\section*{Zero-growth temperature of GaN in hydrogen}

\subsection*{Problem}

A GaN layer grows from trimethylgallium and ammonia in pure hydrogen carrier gas at a total pressure $P=0.1$ bar. Before the gas reaches the diffusion layer above the surface, all trimethylgallium has reacted by
\begin{equation}
\mathrm{Ga(CH_3)_3+\tfrac32\,H_2\longrightarrow Ga+3\,CH_4}.
\end{equation}
At the outer edge of the diffusion layer the mole fractions are $x=0.0001$ for Ga vapour and $y=0.3$ for $\mathrm{NH_3}$. The rest is $\mathrm{H_2}$ and the methane formed above. The surface reaction is
\begin{equation}
\mathrm{Ga(g)+NH_3(g)\rightleftharpoons GaN(s)+\tfrac32\,H_2(g)}.
\end{equation}

The model has these assumed parameters:
\begin{itemize}
\item reaction enthalpy $\Delta H=-340$ kJ/mol and reaction entropy $\Delta S=-140$ J/(mol K), per mole of GaN formed, at the standard pressure $p^\circ=1$ bar;
\item diffusion coefficient of Ga vapour $D=50$ cm$^2$/s at the temperature of part (c), and layer thickness $\delta=1$ cm.
\end{itemize}

Premises: the gases are ideal; GaN is pure and is the sole condensed phase; $\Delta H$ and $\Delta S$ do not depend on temperature. The diffusion layer is isothermal, steady and free of gas reactions and of bulk flow normal to the surface. The pressures of $\mathrm{NH_3}$ and $\mathrm{H_2}$ are uniform across it. The surface reaction is at equilibrium.

\begin{enumerate}
\item[(a)] Derive the net rate and the temperature $T_0$ at which it vanishes.
\item[(b)] Calculate $T_0$.
\item[(c)] Calculate the net molar flux of Ga into the solid at $T=1350$ K.
\item[(d)] Calculate the new zero-growth temperature when $P$ is doubled at fixed mole fractions.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Rate and zero-growth temperature.}
Let $z$ be the distance from the surface, and count the flux $J$ positive towards the surface. With the concentration $p_{\mathrm{Ga}}/(RT)$, Fick's law reads
\begin{equation}
J=\frac{D}{RT}\frac{dp_{\mathrm{Ga}}}{dz}.
\end{equation}
In the steady state $J$ is the same at every $z$. Integration from the surface, where the pressure is $p_{\mathrm{eq}}$, to $z=\delta$, where it is $p_{\mathrm{in}}$, gives
\begin{equation}
J=\frac{D}{RT\delta}\,(p_{\mathrm{in}}-p_{\mathrm{eq}}).
\end{equation}

The activity of pure GaN is 1, so equilibrium at the surface requires
\begin{equation}
K(T)=\frac{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{(p_{\mathrm{eq}}/p^\circ)(p_{\mathrm{NH_3}}/p^\circ)},
\qquad
\ln K=-\frac{\Delta H}{RT}+\frac{\Delta S}{R}.
\end{equation}
Define the same quotient with the supplied Ga pressure:
\begin{equation}
Q=\frac{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{(p_{\mathrm{in}}/p^\circ)(p_{\mathrm{NH_3}}/p^\circ)}.
\end{equation}
Then $p_{\mathrm{eq}}/p_{\mathrm{in}}=Q/K$, and the rate becomes
\begin{equation}
J=\frac{D\,p_{\mathrm{in}}}{RT\delta}\left(1-\frac{Q}{K(T)}\right).
\end{equation}
It vanishes when $K(T_0)=Q$. Solving $-\Delta H/(RT_0)+\Delta S/R=\ln Q$ for $T_0$ gives
\begin{equation}
\boxed{T_0=\frac{\Delta H}{\Delta S-R\ln Q}}
\end{equation}
The transport parameters $D$ and $\delta$ have dropped out. Since $d\ln K/dT=\Delta H/(RT^2)<0$, the ratio $Q/K$ rises with temperature. The layer therefore grows below $T_0$ and loses Ga to the gas above it.

\paragraph{(b) Value of $T_0$.}
Each Ga atom comes with three methane molecules, so the hydrogen fraction is $1-y-4x$. The partial pressures are
\begin{align}
p_{\mathrm{in}}&=xP=1\ \mathrm{Pa},\\
p_{\mathrm{NH_3}}&=yP=0.0300\ \mathrm{bar},\\
p_{\mathrm{H_2}}&=(1-y-4x)P=0.0700\ \mathrm{bar}.
\end{align}
With all pressures divided by $p^\circ$, $\ln Q=11.03$ and $R\ln Q=91.7$ J/(mol K). Hence
\begin{equation}
T_0=\frac{-340\ \mathrm{kJ/mol}}{(-0.140-0.0917)\ \mathrm{kJ/(mol\,K)}}
=1467\ \mathrm{K}.
\end{equation}
This is the value for the model with its assumed enthalpy and entropy.

\paragraph{(c) Flux at the growth temperature.}
Subtracting $\ln K(T)$ from $\ln K(T_0)=\ln Q$ gives
\begin{equation}
\frac{p_{\mathrm{eq}}}{p_{\mathrm{in}}}=\frac{Q}{K(T)}
=\exp\left[\frac{\Delta H}{R}\left(\frac1T-\frac1{T_0}\right)\right]
=0.0887.
\end{equation}
Thus $p_{\mathrm{eq}}=0.0887$ Pa. The flux without the reverse reaction would be
\begin{equation}
J_{\max}=\frac{D\,p_{\mathrm{in}}}{RT\delta}
=44.5\ \mathrm{\mu mol/(m^2\,s)},
\end{equation}
and the net flux is
\begin{equation}
J=J_{\max}\left(1-\frac{p_{\mathrm{eq}}}{p_{\mathrm{in}}}\right)
=40.6\ \mathrm{\mu mol/(m^2\,s)}.
\end{equation}
The positive sign means growth, in agreement with $T<T_0$.

\paragraph{(d) Doubled total pressure.}
At fixed mole fractions $Q\propto P^{3/2}/P^2=P^{-1/2}$. Doubling $P$ therefore lowers $\ln Q$ by $\tfrac12\ln2$. From $1/T_0=(\Delta S-R\ln Q)/\Delta H$ the new temperature $T_0'$ follows:
\begin{equation}
\frac1{T_0'}=\frac1{T_0}+\frac{R\ln2}{2\,\Delta H},
\qquad
T_0'=1486\ \mathrm{K}.
\end{equation}
Because $\Delta H<0$, the zero-growth temperature rises with total pressure.

Growth at $P=0.1$ bar is compared with growth at 0.2 bar through the ratio $J/J_{\max}=1-p_{\mathrm{eq}}/p_{\mathrm{in}}$, plotted against temperature at fixed $x=0.0001$ and $y=0.3$. Both curves start near the limit without reverse reaction and fall ever more steeply, through zero at $T_0=1467$ K and $T_0'=1486$ K. The curve for the higher pressure lies above the other throughout, and between the two zeros the layer grows only at the higher pressure.

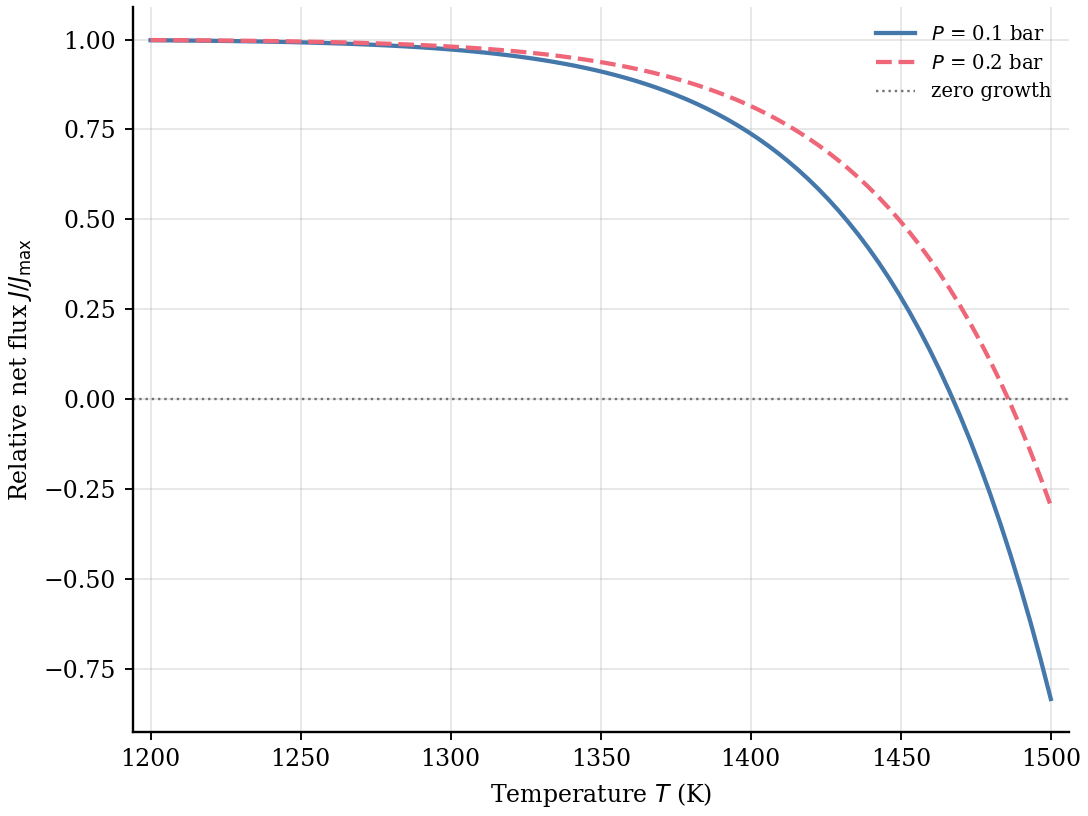

